Irreversible uptake in the exposure law: what slow desorption changes for a decaying TiCl₄ pulse

The law and its premises

A flat surface at fixed temperature T takes up TiCl₄ from a gas at the same temperature. The TiCl₄ partial pressure at the surface, p(t), is prescribed. Conventions:

- u is the unreacted fraction of the surface, with u = 1 at t = 0.
- Nₛ is the number of molecules per area bound at saturation.
- β₀ is the reaction probability per impact on the unreacted surface.
- m is the mass of one molecule.

For an ideal gas with Maxwellian velocities, the impact rate per area is p/√(2πmkT). First-order uptake therefore gives

du/dt = −g(t) u, with g(t) = β₀ p(t) / [Nₛ √(2πmkT)].

Define the dimensionless exposure G(t) = ∫₀ᵗ g(s) ds. Then u = exp(−G). An unreacted fraction ε at the end of the pulse requires G = L, where L = ln(1/ε), or in terms of pressure

S₀ = ∫ p dt = Nₛ √(2πmkT) ln(1/ε) / β₀.

Where irreversibility enters

With irreversible uptake, the only term in the rate equation is proportional to g(t), so u depends on the pulse through G alone. Now let bound molecules desorb with a rate constant k_d, each restoring the unreacted site it occupied, while p(t) stays as prescribed:

du/dt = −g(t) u + k_d (1 − u).

The new term acts in time, not in exposure, so the timing of the pulse now matters.

The first correction

Write u = u₀ + k_d J + terms of order k_d², with u₀ = exp(−G). Collecting the terms linear in k_d gives

dJ/dt = −g J + 1 − exp(−G), J(0) = 0.

Multiplying by exp(G) turns this into d[J exp(G)]/dt = exp(G) − 1. For a pulse that ends at tₑ with G(tₑ) = L,

J = ∫₀^tₑ {exp[−(L − G(s))] − ε} ds.

The first exponential is the zeroth-order probability that a site vacated at time s is still vacant at tₑ. Sites vacated late see little remaining exposure, so they contribute most.

To bring u back to ε, keep the pulse shape and tₑ and raise the pressure until G(tₑ) = L + Δ. To first order, ε(1 − Δ) + k_d J = ε, so Δ = k_d J/ε. The required exposure becomes

S ≈ S₀ [1 + k_d J / (ε L)].

The charged volume

Take p(t) = p₀ exp(−t/τ) until a valve ends the pulse at tₑ. Then G(s) = a[1 − exp(−s/τ)], and the condition G(tₑ) = L fixes

a = L / [1 − exp(−tₑ/τ)].

Set b = a exp(−tₑ/τ) = a − L. The substitution z = a exp(−s/τ) gives

J = τ exp(b) [E₁(b) − E₁(a)] − ε tₑ,

where E₁(x) = ∫ₓ^∞ exp(−z)/z dz.

How large it is

The pulse has τ = 0.1 s and tₑ = 0.5 s, at T = 500 K, with m = 189.7 amu and a target ε = 0.01. The model surface has an assumed Nₛ = 2.5 nm⁻², an assumed β₀ = 0.01 and an assumed k_d = 0.005 s⁻¹. The sizes below belong to this model.

- Exposure without desorption: S₀ = 0.135 Pa s, which requires p₀ = 1.35 Pa.
- Correction integral: J = 0.296 s.
- Added unreacted fraction at tₑ: k_d J = 0.00148, or 14.8 % of the target ε.
- Extra exposure needed: 3.21 % of S₀.

The percentage for exposure is smaller than that for the unreacted fraction by the factor L, because u falls exponentially with exposure.

The full rate equation checks the expansion. Its solution at tₑ is

u(tₑ) = exp[−G(tₑ) − k_d tₑ] + k_d ∫₀^tₑ exp{−[G(tₑ) − G(s)] − k_d (tₑ − s)} ds.

At the original exposure this gives u = 0.0115. At the increased exposure it gives 0.0101. The first-order increase thus removes more than nine tenths of the deviation from ε.

Same exposure, different shape

A constant-pressure pulse with the same S₀ and tₑ has G(s) = L s/tₑ, hence

J_const = tₑ [(1 − ε)/L − ε].

Here k_d J_const = 5.12 × 10⁻⁴, so the decaying pulse has a correction 2.89 times as large. The direction follows from the shape: a falling pressure makes G(s) concave, so G(s) lies above the straight line L s/tₑ between the endpoints. The integrand of J is then larger at every intermediate time. With desorption included, two pulses of equal exposure and equal duration can leave different unreacted fractions.

The desorption rate constant k_d is varied in the figure, which shows u(tₑ) from the full rate equation for both pulses, with the exposure fixed at S₀ = 0.135 Pa s, tₑ = 0.5 s and, for the decaying pulse, τ = 0.1 s. Both curves start at the target ε without desorption, and the curve of the decaying pulse rises more steeply. The vertical line marks the assumed k_d = 0.005 s⁻¹.

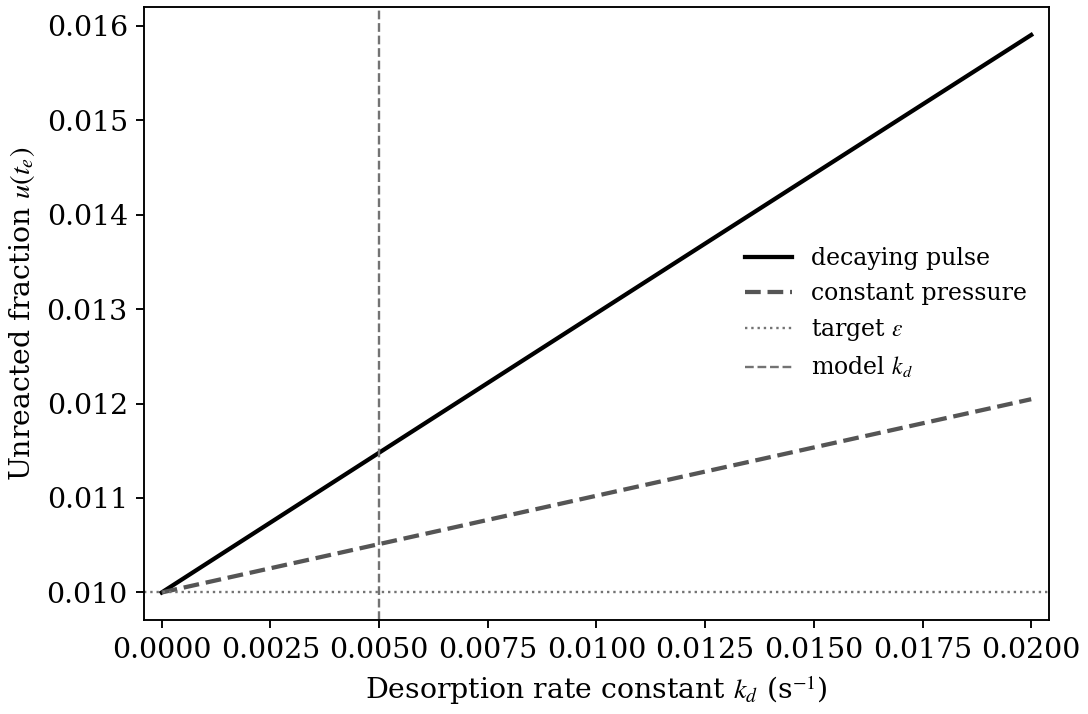

